**Student:** The depletion parabola treats the donors as a smooth charge. They are points, though, and a Coulomb potential falls off so slowly that I expect their random contributions to add up to an infinite variance. How can the potential beneath a contact have a definite spread?

**Lecturer:** The metal cancels the long-range part. Independently placed ionized donors of mean density $N_D$ beneath a planar metal produce, at a depth $z$ much smaller than the depletion width $W$, the rms potential fluctuation

$$\sigma_0(z)=\frac{q}{\varepsilon}\sqrt{\frac{N_D z}{4\pi}}. \tag{1}$$

Here $q$ is the positive elementary charge and $\varepsilon=\varepsilon_r\varepsilon_0$ is the static permittivity, in SI units. We will get this from a model with one basis function, and then check the model against the full solution.

### Premises

**Student:** Tell me first what you assume.

**Lecturer:** Let $x$ be the running depth, $\boldsymbol\rho$ the position along the interface, and $z$ the depth at which we observe. The metal is an equipotential plane at $x=0$. The depleted slab $0<x<W$ is laterally infinite, has uniform permittivity and contains point donors but no mobile carriers. We model the neutral semiconductor behind it as a second equipotential, at the fixed plane $x=W$.

The mean charge density $qN_D$ gives your parabola, with zero field at $W$. For a band bending $V_b$, the width and the magnitude of the surface field are

$$W=\sqrt{\frac{2\varepsilon V_b}{qN_D}},\qquad E_0=\frac{qN_DW}{\varepsilon}.$$

Poisson's equation is linear, so we can subtract the mean. The potential fluctuation $\delta\phi$ and the donor density fluctuation $\delta n$ then obey

$$-\varepsilon\nabla^2\delta\phi=q\,\delta n,\qquad \delta\phi=0\ \text{ at } x=0 \text{ and } x=W. \tag{2}$$

**Student:** And what does "independently placed" mean as a formula?

**Lecturer:** Divide the slab into cells of volume $v$, each holding a donor with probability $N_Dv$, regardless of the others. The occupation of a cell has variance $N_Dv(1-N_Dv)$, and different cells have zero covariance. Divide the occupation by $v$ to get a density and let $v\to0$:

$$\langle\delta n(\mathbf r)\,\delta n(\mathbf r')\rangle=N_D\,\delta^3(\mathbf r-\mathbf r'). \tag{3}$$

The brackets denote the average over donor arrangements.

### One basis function

**Lecturer:** Now allow the fluctuation a single shape in depth, with an amplitude that varies along the interface:

$$\delta\phi=u(\boldsymbol\rho)\,f(x),\qquad f(0)=f(W)=0,\qquad f(z)=1.$$

With this normalization, $u$ is the fluctuation at the observation depth. Insert the product in (2), multiply by $f$ and integrate over the slab. One integration by parts gives

$$\varepsilon\left(-m\nabla_\rho^2+\kappa\right)u=q\,s,$$

$$m=\int_0^W f^2\,dx,\qquad \kappa=\int_0^W f'^2\,dx,\qquad s=\int_0^W f\,\delta n\,dx.$$

That equation is the model. By (3), its source has the correlation $\langle s(\boldsymbol\rho)s(\boldsymbol\rho')\rangle=N_Dm\,\delta^2(\boldsymbol\rho-\boldsymbol\rho')$, so the spectral density of the source is $N_Dm$ at every lateral wave vector $\mathbf k$. Each Fourier component of $u$ equals that of $s$ times $q/[\varepsilon(mk^2+\kappa)]$. The variance is the integral of the squared response times the spectral density:

$$\langle u^2\rangle=\frac{q^2N_D}{\varepsilon^2}\int_0^\infty\frac{k\,dk}{2\pi}\,\frac{m}{(mk^2+\kappa)^2}=\frac{q^2N_D}{4\pi\varepsilon^2}\,\frac1\kappa. \tag{4}$$

**Student:** Where did $m$ go?

**Lecturer:** Substitute $w=mk^2$. Then $m\,k\,dk=dw/2$, and what remains is the integral of $1/[4\pi(w+\kappa)^2]$ from zero to infinity. The shape enters the variance through the single number $\kappa$.

**Student:** Then I can change the answer by changing $f$. That is no prediction.

**Lecturer:** There is a distinguished choice. The function must climb from 0 to 1 over the distance $z$ and come back to 0 over the distance $W-z$. The Cauchy–Schwarz inequality on the first interval says

$$1=\left(\int_0^z f'\,dx\right)^2\le z\int_0^z f'^2\,dx,$$

and the same argument holds on the second. Adding the two bounds,

$$\kappa\ge\kappa_t=\frac1z+\frac1{W-z}.$$

Equality holds when the slope is constant on each interval. That is the tent

$$t(x)=\begin{cases}x/z, & 0\le x\le z,\\ (W-x)/(W-z), & z\le x\le W,\end{cases}$$

for which $m=W/3$. Among all one-function models, the tent gives the largest variance. Putting $1/\kappa_t=z(1-z/W)$ in (4), we find

$$\sigma^2(z)=\frac{q^2N_D}{4\pi\varepsilon^2}\,z\left(1-\frac zW\right). \tag{5}$$

For $z\ll W$ this reduces to the square of (1). The term $1/z$ in $\kappa_t$ comes from the condition $f(0)=0$, so the metal keeps the variance finite even when $W\to\infty$.

### Comparison with all modes

**Student:** Largest among crude models is still crude. The potential of a point charge looks nothing like a tent. Surely more basis functions will add more variance.

**Lecturer:** Take a complete set and see. The functions

$$\chi_n(x)=\sqrt{\frac2W}\,\sin p_nx,\qquad p_n=\frac{n\pi}{W},\qquad n=1,2,\dots$$

are orthonormal and satisfy both boundary conditions. Write $\delta\phi=\sum_n u_n(\boldsymbol\rho)\chi_n(x)$. Equation (2) separates into one copy of our model equation for each $n$, with $m=1$ and $\kappa=p_n^2$. By (3) and orthogonality, the sources of different modes are uncorrelated. Their variances therefore add, each weighted by $\chi_n(z)^2$:

$$\langle\delta\phi(z)^2\rangle=\frac{q^2N_D}{4\pi\varepsilon^2}\sum_{n=1}^\infty\frac{\chi_n(z)^2}{p_n^2}. \tag{6}$$

**Student:** The first term is proportional to $\sin^2(\pi z/W)$. Near the metal that is quadratic in $z$, and so is every other term. Where is your linear law?

**Lecturer:** Any finite number of sines gives a quadratic law as $z\to0$, so we need the whole sum. The tent performs it for us. Its slope drops by $\kappa_t$ at the apex, which means

$$-t''(x)=\kappa_t\,\delta(x-z).$$

Expand $t=\sum_n b_n\chi_n$, multiply this equation by $\chi_n$ and integrate by parts twice. You get $p_n^2b_n=\kappa_t\chi_n(z)$. Now evaluate the series at the apex, where $t=1$:

$$1=\kappa_t\sum_{n=1}^\infty\frac{\chi_n(z)^2}{p_n^2}.$$

The sum in (6) is thus $1/\kappa_t$. The full solution of (2) has the variance (5), so for this quantity the single tent is exact.

**Student:** So the true fluctuation is tent-shaped after all?

**Lecturer:** That does not follow. The apex sits at the observation depth, so each depth has its own tent. The two descriptions also distribute the variance differently over lateral wavelengths. With the common factor $q^2N_D/\varepsilon^2$ removed, their spectra are

$$S_t(k)=\frac{m}{(mk^2+\kappa_t)^2},\qquad S(k)=\sum_{n=1}^\infty\frac{\chi_n(z)^2}{(k^2+p_n^2)^2}.$$

We have proved that their integrals over the $\mathbf k$ plane agree. The numbers below will show that the spectra themselves differ.

### Comparison with image charges

**Student:** I still distrust your second conducting plane. Perhaps it, and not the metal, is hiding my divergence.

**Lecturer:** Remove it and fill the whole half-space with donors. A donor at depth $x$ and lateral distance $\rho$ has an image of charge $-q$ at $-x$. Together they produce at our observation point the potential

$$\frac{q}{4\pi\varepsilon}\left(\frac1{r_1}-\frac1{r_2}\right),\qquad r_1^2=\rho^2+(x-z)^2,\qquad r_2^2=\rho^2+(x+z)^2.$$

By (3), the variance is $N_D$ times the volume integral of the square of this potential:

$$\sigma_0^2=N_D\left(\frac{q}{4\pi\varepsilon}\right)^2\int_0^\infty dx\int d^2\rho\left(\frac1{r_1}-\frac1{r_2}\right)^2.$$

Without the image the integrand would be $1/r_1^2$. Each distant hemispherical shell of thickness $dr$ would add $2\pi\,dr$, and the integral would diverge. That is the divergence you expected.

With the image, set $A=|x-z|$ and $B=x+z$. The lateral integral is

$$\int d^2\rho\left(\frac1{r_1}-\frac1{r_2}\right)^2=2\pi\ln\frac{(A+B)^2}{4AB}.$$

This equals $-2\pi\ln(1-x^2/z^2)$ for $x<z$ and $-2\pi\ln(1-z^2/x^2)$ for $x>z$. Integrating over depth, the shallower donors give $2\pi z(2-2\ln2)$ and the deeper ones give $2\pi z(2\ln2)$. The total is $4\pi z$, so

$$\sigma_0^2=\frac{q^2N_Dz}{4\pi\varepsilon^2},$$

which is (1). The images suffice to make the variance finite and linear in depth. Ending the donors at a conducting plane at $W$ multiplies it by $1-z/W$.

### Gold on n-GaAs

**Student:** How large is it in a contact?

**Lecturer:** Take Au on n-GaAs with a donor density of 10¹⁸ cm$^{-3}$, and observe at a depth of 3 nm. The gold enters as the equipotential plane. For GaAs we use the compiled static dielectric constant 12.87 (Rakita 2019). We also need a band bending, for which I take an assumed value of 0.9 V; results that depend on it belong to this model contact. It gives a depletion width of 35.8 nm, so $z/W$ is 0.0838.

Write each variance as $q^2N_D\ell/(4\pi\varepsilon^2)$. The length $\ell$ is a partial sum of (6) for the sines, $z(1-z/W)$ for the tent, and $z$ for the half-space.

| Description | $\ell$ (nm) | rms fluctuation (mV) |
|---|---|---|
| First sine | 0.492 | 8.79 |
| First 10 sines | 2.45 | 19.6 |
| First 100 sines | 2.71 | 20.7 |
| One tent, equal to all sines, Eq. (5) | 2.75 | 20.8 |
| Half-space, Eq. (1) | 3 | 21.7 |

A hundred sines still fall short of the value that one tent delivers. The slab result lies 4.3 percent below the half-space result, which does not depend on the assumed band bending.

The plot below follows the five descriptions of the table through the depth of the same contact, on logarithmic axes, with $N_D$ held at 10¹⁸ cm$^{-3}$ and $W$ at 35.8 nm. Near the metal the tent follows the $\sqrt z$ law of (1), whereas each finite sum of sines eventually drops below it and becomes proportional to $z$; more terms only move that departure closer to the metal. Deeper in, the second conducting plane pulls the slab result below the half-space curve, so that it peaks at $z=W/2$ and falls toward zero at $W$.

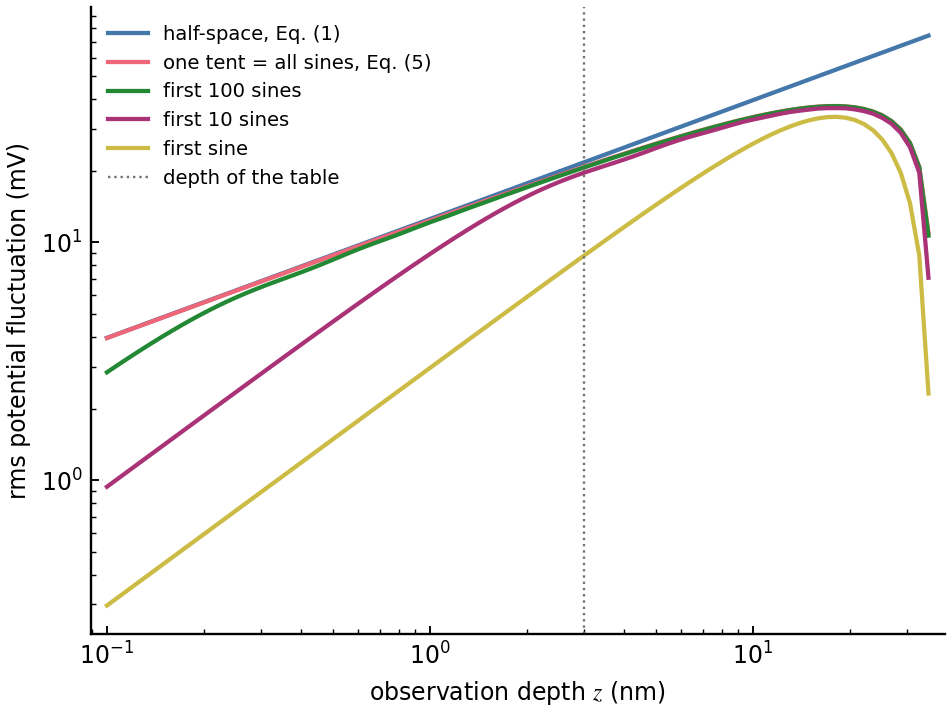

For the spectra, the ratio $S_t/S$ is 1.7 at $kz=1/3$ and 0.20 at $kz=5$. The tent has too much weight at the first wave number and too little at the second, although the totals agree.

**Student:** A cube of side $z$ contains on average 0.027 donors. How can you do statistics with less than one donor?

**Lecturer:** The average runs over arrangements, and (3) followed from independence in cells that were almost all empty. No step required many donors within a distance $z$. We have computed a second moment, without assuming that the distribution is Gaussian.

### The local barrier

**Student:** Then may I call 20.8 meV the spread of the barrier height?

**Lecturer:** That is the spread of the electron's potential energy at the depth we chose. The barrier height is set at the maximum of that energy. To locate the maximum, add three premises: the mean field near the metal is taken as uniform and equal to $E_0$, the electron is attracted by its own image in the metal with the same $\varepsilon$, and $\delta\phi$ is kept to first order. Along a line normal to the interface, the energy is

$$U(x)=U_0-qE_0x-\frac{q^2}{16\pi\varepsilon x}-q\,\delta\phi(x),$$

with $U_0$ a constant. Without the fluctuation, $U'=0$ at

$$x_m=\sqrt{\frac{q}{16\pi\varepsilon E_0}}=\frac{1}{\sqrt{16\pi N_DW}}.$$

**Student:** But the fluctuation moves the maximum too.

**Lecturer:** The unperturbed energy is stationary at $x_m$, so a displacement of first order changes the height in second order. The first-order change of the height is $-q\,\delta\phi(x_m)$, and its rms value is $q\sigma(x_m)$. In this sense, setting $z=x_m$ estimates the local barrier spread.

In our model contact the surface field is 503 kV/cm and $x_m$ is 0.746 nm. Equation (5) then gives a spread of 10.7 meV, and (1) gives 10.8 meV. That is about half the value at 3 nm, because the maximum lies at about a quarter of that depth.

**Student:** So heavier doping raises the spread as $\sqrt{N_D}$?

**Lecturer:** That is the law (1) at a fixed depth, but the maximum moves toward the metal as the doping rises. Since $W\propto(V_b/N_D)^{1/2}$, we have $x_m\propto(N_DV_b)^{-1/4}$. For $x_m\ll W$ the first-order barrier spread therefore scales as

$$q\,\sigma_0(x_m)\propto N_D^{3/8}\,V_b^{-1/8}.$$